McLean segregation with mass balance in a finite particle or fine grain

1. Premises and conventions

A binary alloy of solvent A and solute B has N substitutional sites. A fraction f of them, with 0 < f < 1, are interface sites: surface sites of a particle or grain-boundary sites of a polycrystal. The remaining fraction 1 − f are bulk sites. The derivation uses these premises.

(a) Each site holds one atom, A or B. The sites within one class are equivalent, and their free energies do not depend on how the neighbouring sites are occupied.

(b) The numbers of sites in both classes are large and fixed. The interface area, and with it f, does not change while solute is redistributed.

(c) The alloy is closed. Its total solute fraction x₀, with 0 < x₀ < 1, is fixed, and no further phase takes up solute.

(d) Temperature T and pressure are fixed, and atoms exchange between the two classes until the Gibbs free energy is at its minimum.

Let θ be the fraction of interface sites occupied by B and x_b the fraction of bulk sites occupied by B. Counting the B atoms gives the mass balance

x₀ = fθ + (1 − f)x_b, hence x_b = (x₀ − fθ)/(1 − f).   (1)

Both θ and x_b lie between 0 and 1. With equation (1), the condition x_b ≥ 0 means θ ≤ x₀/f, and x_b ≤ 1 means θ ≥ (x₀ + f − 1)/f. The admissible interval is therefore

max(0, (x₀ + f − 1)/f) ≤ θ ≤ min(1, x₀/f).   (2)

Let g_i(A), g_i(B), g_b(A) and g_b(B) be the free energies per atom of A and B on interface and bulk sites, without configurational entropy. The segregation free energy is defined as

ΔG = [g_i(B) − g_i(A)] − [g_b(B) − g_b(A)].   (3)

It is the free energy, apart from configurational entropy, of exchanging a B atom in the bulk with an A atom at the interface. A negative ΔG favours B at the interface. With Boltzmann's constant k, define

K = exp(−ΔG/kT).   (4)

2. Free energy of the closed alloy

The non-configurational free energy per site is

f[θg_i(B) + (1 − θ)g_i(A)] + (1 − f)[x_b g_b(B) + (1 − x_b)g_b(A)].

Collect the terms that contain θ and x_b, and replace (1 − f)x_b by x₀ − fθ. The result is

f g_i(A) + (1 − f)g_b(A) + x₀[g_b(B) − g_b(A)] + fθΔG.

The first three terms are constant under the premises, so the θ-dependent part is fθΔG.

For the configurational entropy, consider n equivalent sites of which ny hold B. The number of arrangements is n!/[(ny)!(n − ny)!]. Stirling's formula, ln n! = n ln n − n to leading order for large n, gives the logarithm of this number as

−n[y ln y + (1 − y)ln(1 − y)].

The arrangements of the two classes are independent, so their logarithms add. Apart from a constant, the Gibbs free energy per site is

G/N = fθΔG + kT f[θ ln θ + (1 − θ)ln(1 − θ)]
      + kT(1 − f)[x_b ln x_b + (1 − x_b)ln(1 − x_b)].   (5)

Here x_b is the function of θ in equation (1), so θ is the single free variable.

3. The equilibrium condition

Equation (1) gives dx_b/dθ = −f/(1 − f). The derivative of y ln y + (1 − y)ln(1 − y) with respect to y is ln[y/(1 − y)]. Therefore

(1/N)dG/dθ = f{ΔG + kT ln[θ/(1 − θ)] − kT ln[x_b/(1 − x_b)]}.   (6)

Setting this derivative to zero and taking the exponential gives the McLean relation

θ/(1 − θ) = K x_b/(1 − x_b).   (7)

A second differentiation gives

(1/N)d²G/dθ² = f kT{1/[θ(1 − θ)] + f/[(1 − f)x_b(1 − x_b)]}.   (8)

Both terms are positive inside interval (2), so G is strictly convex there. At the lower end of the interval either θ → 0 or x_b → 1, and the derivative (6) tends to −∞. At the upper end either θ → 1 or x_b → 0, and the derivative tends to +∞. Hence there is one stationary point inside the interval, and it is the minimum. In particular,

θ < min(1, x₀/f).   (9)

The first bound states that the interface has a finite number of sites. The second states that the alloy has a finite amount of solute.

4. The quadratic equation

Write equation (7) without fractions in θ and x_b:

θ(1 − x_b) = K x_b(1 − θ).

Insert equation (1) and multiply by 1 − f:

θ(1 − f − x₀ + fθ) = K(x₀ − fθ)(1 − θ).

The left side is fθ² + (1 − f − x₀)θ. The right side is K[fθ² − (f + x₀)θ + x₀]. Subtracting the left side from the right side gives

P(θ) = f(K − 1)θ² − bθ + Kx₀ = 0,   (10)

b = 1 + (K − 1)(f + x₀).   (11)

The discriminant is D = b² − 4f(K − 1)Kx₀. To expand it, write K = 1 + (K − 1) in the last term and collect powers of K − 1:

D = 1 + 2(K − 1)(f + x₀ − 2fx₀) + (K − 1)²(f − x₀)².   (12)

The choice of root follows from three values of P:

P(0) = Kx₀ > 0,
P(1) = x₀ − 1 < 0,
P(x₀/f) = −(1 − f)x₀/f < 0.

Case K > 1. The parabola opens upwards. Since P is negative at θ = min(1, x₀/f), this upper limit lies between two real roots. The equilibrium value lies below the limit and is the smaller root, [b − √D]/[2f(K − 1)]. Multiplying numerator and denominator by b + √D, and using b² − D = 4f(K − 1)Kx₀, gives

θ = 2Kx₀/(b + √D).   (13)

Case K < 1. The product of the roots, Kx₀/[f(K − 1)], is negative, so one root is positive and the other negative. The equilibrium value is the positive one. In this case D > b², so b + √D is positive and equation (13) again gives the required root.

Case K = 1. Equation (10) is linear with b = 1, and its solution is θ = x₀. Equation (13) gives the same value because D = 1.

Equation (13), with b from (11) and D from (12), thus holds for every K > 0. The bulk content follows from equation (1).

5. The dilute limit

Let x₀ → 0 at fixed f and K. At x₀ = 0 the discriminant is the square of

Q = 1 − f + fK,   (14)

which is positive. The root (13) is therefore a smooth function of x₀ near zero and can be expanded as θ = e x₀ − c x₀² + …. Insert this into equation (10), where b = Q + (K − 1)x₀.

The terms of first order in x₀ give −Qe + K = 0, so the dilute enrichment over the total content is

θ/x₀ → e = K/(1 − f + fK).   (15)

The terms of second order give f(K − 1)e² + Qc − (K − 1)e = 0. Since 1 − fe = (1 − f)/Q,

c = (K − 1)e(1 − fe)/Q = K(K − 1)(1 − f)/Q³.   (16)

The ratio of the second-order term to the first-order term has the magnitude |K − 1|(1 − f)x₀/Q².

Equation (15) can also be written as a sum of two resistances to enrichment:

1/e = f + (1 − f)/K.   (17)

For f → 0 at fixed K the enrichment tends to K. For K → ∞ at fixed f it tends to 1/f, which is the limit set by the solute supply.

In the dilute limit the share of all solute that sits at the interface is

fθ/x₀ → fK/(1 − f + fK).   (18)

This share equals one half when fK = 1 − f, that is, when f = 1/(1 + K).

6. Limits at finite solute content

Large bulk reservoir. For f → 0 at fixed x₀ and K, equation (12) gives √D → 1 + (K − 1)x₀, which is also the limit of b. Equation (13) becomes

θ → Kx₀/(1 − x₀ + Kx₀).   (19)

This is the McLean relation with x_b = x₀: the interface takes up solute without depleting the bulk.

Strong segregation. For K → ∞ at fixed f and x₀, b/K → f + x₀ and √D/K → |f − x₀|. Hence

θ → 2x₀/(f + x₀ + |f − x₀|) = x₀/max(f, x₀) = min(1, x₀/f).   (20)

The lower of the two bounds in (9) is thus approached. The way in which the limit is reached depends on which bound is the lower one.

If x₀ < f, the interface collects the solute and retains empty capacity. Inserting θ → x₀/f into equation (7) gives Kx_b → x₀/(f − x₀). The bulk content vanishes as 1/K.

If x₀ > f, the interface fills and x_b → (x₀ − f)/(1 − f). Equation (7) then gives K(1 − θ) → (1 − x₀)/(x₀ − f). The fraction of interface sites left to A vanishes as 1/K.

If x₀ = f, equation (1) gives x_b = f(1 − θ)/(1 − f). The relation θ(1 − x_b) = Kx_b(1 − θ) becomes

θ(1 − x_b) = Kf(1 − θ)²/(1 − f).

As θ → 1 and x_b → 0, the left side tends to 1, so √K(1 − θ) → √[(1 − f)/f]. The approach is then as 1/√K.

7. Response to a change of K

Take the logarithm of equation (7) and differentiate at fixed f and x₀:

d ln K = dθ/[θ(1 − θ)] − dx_b/[x_b(1 − x_b)].

With dx_b = −f dθ/(1 − f) this gives

dθ/d ln K = {1/[θ(1 − θ)] + f/[(1 − f)x_b(1 − x_b)]}⁻¹.   (21)

The right side is positive, so a larger K raises θ and, through the mass balance, lowers x_b. At fixed x_b the second term in the braces is absent and the response is θ(1 − θ). The closed alloy therefore responds less than an interface in contact with a bulk of fixed composition at the same θ and x_b.

If ΔG = ΔH − TΔS with constant ΔH and ΔS, then d ln K/dT = ΔH/(kT²). For ΔH < 0, heating lowers K and hence θ.

8. Interface fraction from the grain size

Let the grains be equal cubes that fill space, with edge d measured between the centre planes of opposite boundaries. Let each boundary have width w < d, and let the number of sites per volume be the same in boundary and bulk. Half the width of each boundary belongs to each adjoining grain. The bulk part of a grain is then a cube of edge d − w, and

f = 1 − (1 − w/d)³.   (22)

For an isolated cubic particle with a surface shell of depth s on every face, the inner edge is d − 2s and f = 1 − (1 − 2s/d)³. Equations (1) to (21) apply to both geometries.

The dilute half-share condition f = 1/(1 + K) can now be turned into a grain size. Equation (22) gives (1 − w/d)³ = K/(1 + K), hence

d_half = w/{1 − [K/(1 + K)]^(1/3)}.   (23)

Since f falls as d grows at fixed w, grains smaller than d_half hold more than half of a dilute solute at their boundaries.

9. Numerical illustration: nanocrystalline Ni–P

Consider a model of nanocrystalline Ni–P in which A is Ni, B is P and premises (a) to (d) hold. The given conditions are a grain size d = 10 nm, a temperature T = 600 K and a total P site fraction x₀ = 0.05. The boundary width w = 0.5 nm and the segregation free energy ΔG = −0.3 eV per atom are assumed parameters. The results below belong to this model.

Equation (22) gives the boundary site fraction f = 0.1426. Equation (4) gives K = 331.0. From equations (11) and (12), b = 64.58 and D = 1053. Equation (13) then yields

θ = 0.3412.

The mass balance (1) leaves x_b = 0.00156 in the grain interiors. As a check on equation (7), θ/(1 − θ) = 0.5179 and Kx_b/(1 − x_b) = 0.5179.

The solute supply limits θ to x₀/f = 0.3506, which is below 1 and is therefore the lower of the two bounds in (9). The boundaries hold 97.3 % of all P atoms.

The enrichment over the total content is θ/x₀ = 6.824, while the dilute formula (15) gives 6.886. Multiplied by x₀, the dilute formula predicts θ = 0.3443. Including the second-order term (16) changes this prediction to 0.3422.

The reservoir formula (19), evaluated with the same x₀, would give θ = 0.946. Boundaries filled to that level would contain a P fraction fθ = 0.135 of all sites, which exceeds the available x₀ = 0.05. The reservoir formula therefore violates the mass balance for these grains.

The closed-alloy result (13) is compared with the reservoir formula (19) and the upper bound (9) as the grain size d varies, with T = 600 K, x₀ = 0.05, w = 0.5 nm and ΔG = −0.3 eV per atom held fixed. In small grains θ closely follows the supply limit x₀/f, while in large grains it approaches the reservoir value. Between these regimes it lies visibly below both.

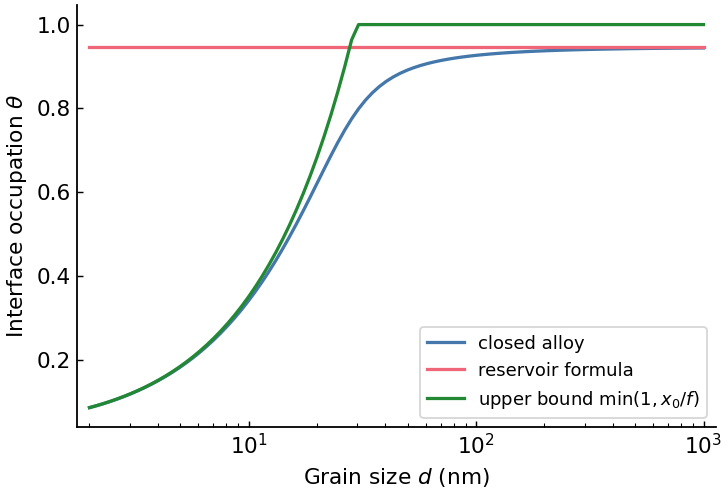

Equation (21) gives dθ/d ln K = 0.00900, compared with θ(1 − θ) = 0.225 at fixed x_b. Finally, equation (23) gives d_half = 498 nm. The chosen grain size is smaller, so in the dilute limit as well more than half of the P in this model resides at the boundaries.